**Stripe domains and negative permittivity: limits and scaling**

**Student:** A PbZrTiO₃ film with negative permittivity should be unstable.

**Lecturer:** Let's find the energy. The film has thickness tF and relative permittivities εx in plane and εz along its normal, apart from domain polarisation ±P. Alumina layers, each of thickness tD and isotropic permittivity εD, separate it from equipotential electrodes. The walls are thin, vertical and free; the period 2w is fixed. Up-domains have width w(1+m), so the net polarisation is p = Pm.

The harmonics of ±P have kₙ = nπ/w and amplitude aₙ = (4P/nπ) sin[nπ(1+m)/2]. With s = √(εxεz) and b = (tF/2)√(εx/εz), matching potentials at both interfaces gives the stray energy per area

U = Σ aₙ²/(2ε₀kₙSₙ), Sₙ = εD coth(kₙtD) + s coth(kₙb).

Near m = 0, U = U₀ − Ap²/2, where

A = (4w/πε₀) Σ (−1)ⁿ⁺¹/(nSₙ).

At fixed electrode charge density D, add tF(D−p)²/(2ε₀εz). Stationarity gives E·tF = −Ap for the mean film field E, hence

ε = εz − tF/(ε₀A).

The curvature in p is tF/(ε₀εz) − A. For A > 0 it is positive precisely when ε < 0. Fixed charge stabilises the negative state.

**Student:** Where did P go?

**Lecturer:** At m = 0 it cancels. Dimensional analysis leaves εx, εz, εD, tF/w and tD/w. For w ≪ b and w ≪ tD, Sₙ → S = εD + s, and the sum gives ln 2:

ε = εz − πS·tF/(4 ln2·w).

**Student:** So a thinner film flips the sign?

**Lecturer:** That zero needs b/w = (2 ln2/π)s/S, which violates w ≪ b. To see the other side, choose tD = b. Then

ε = εz − πS·tF/(4wH), H = Σ (−1)ⁿ⁺¹ tanh(nπb/w)/n.

- Narrow domains: tanh y ≈ 1 − 2e^(−2y) gives H ≈ ln2 − 2e^(−2πb/w).
- Wide domains: write tanh(kb)/k = (2/b) Σⱼ 1/(k²+qⱼ²), with qⱼ = (2j+1)π/2b and j ≥ 0. Summing over n with Σ (−1)ⁿ⁺¹/(kₙ²+q²) = 1/(2q²) − w/(2q sinh qw) gives H ≈ πb/(2w) − 4e^(−πw/2b).

The wide limit is ε → −εD·tF/(2tD), still negative. The leading forms of H meet at w× = πb/(2 ln2).

**Student:** And the other parameters?

**Lecturer:** In the narrow regime:

- Thickness: ε/tF = −πS/(4 ln2·w) + εz/tF; the last term is the thick-film correction.
- Permittivities: S = s(1+εD/s) for εD ≪ s, and S = εD(1+s/εD) for εD ≫ s. The crossover is εD = s. Raising εx or εz raises s, but raising εz also shrinks b, towards the wide regime.
- Bias: A is multiplied by ln[2cos(πm/2)]/ln2 ≈ 1 − π²m²/(8 ln2). It vanishes at |m| = 2/3, where the negative differential permittivity ends.

**Student:** Numbers, please.

**Lecturer:** For the film, assume εx = 400, εz = 100, tF = 20 nm and w = 5 nm. For alumina use corundum's compiled static value along c, εD = 11.614 (Stokey 2021), treated as isotropic. The choice tD = b means 20 nm per layer.

Whereas the narrow formula turns positive just beyond w×, the full H keeps ε negative and takes it to the wide limit. The plot shows both against w at m = 0, with εx = 400, εz = 100, εD = 11.614, tF = 20 nm and tD = 20 nm held fixed.

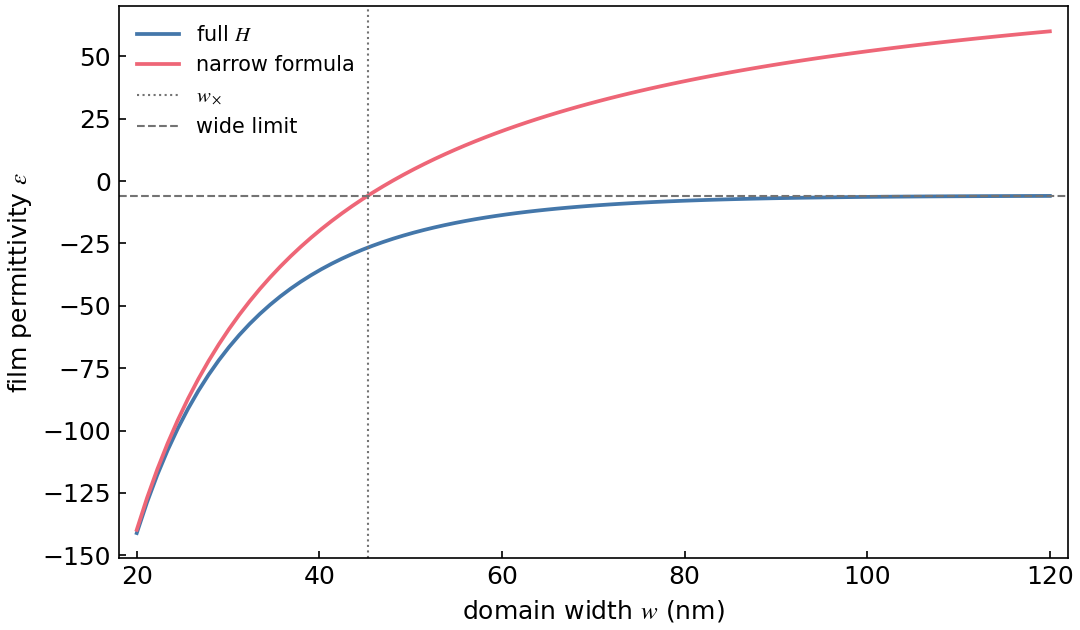

| Case | ε |
|---|---|
| w = 5 nm, narrow formula | −859 |
| w = w× = 45.3 nm, full H | −26.6 |
| w → ∞ | −5.81 |

**Student:** Is the whole stack stable at fixed voltage?

**Lecturer:** That requires 2tD/εD + tF/ε > 0. At w = 5 nm the sum is 3.42 nm, so this model stack is stable.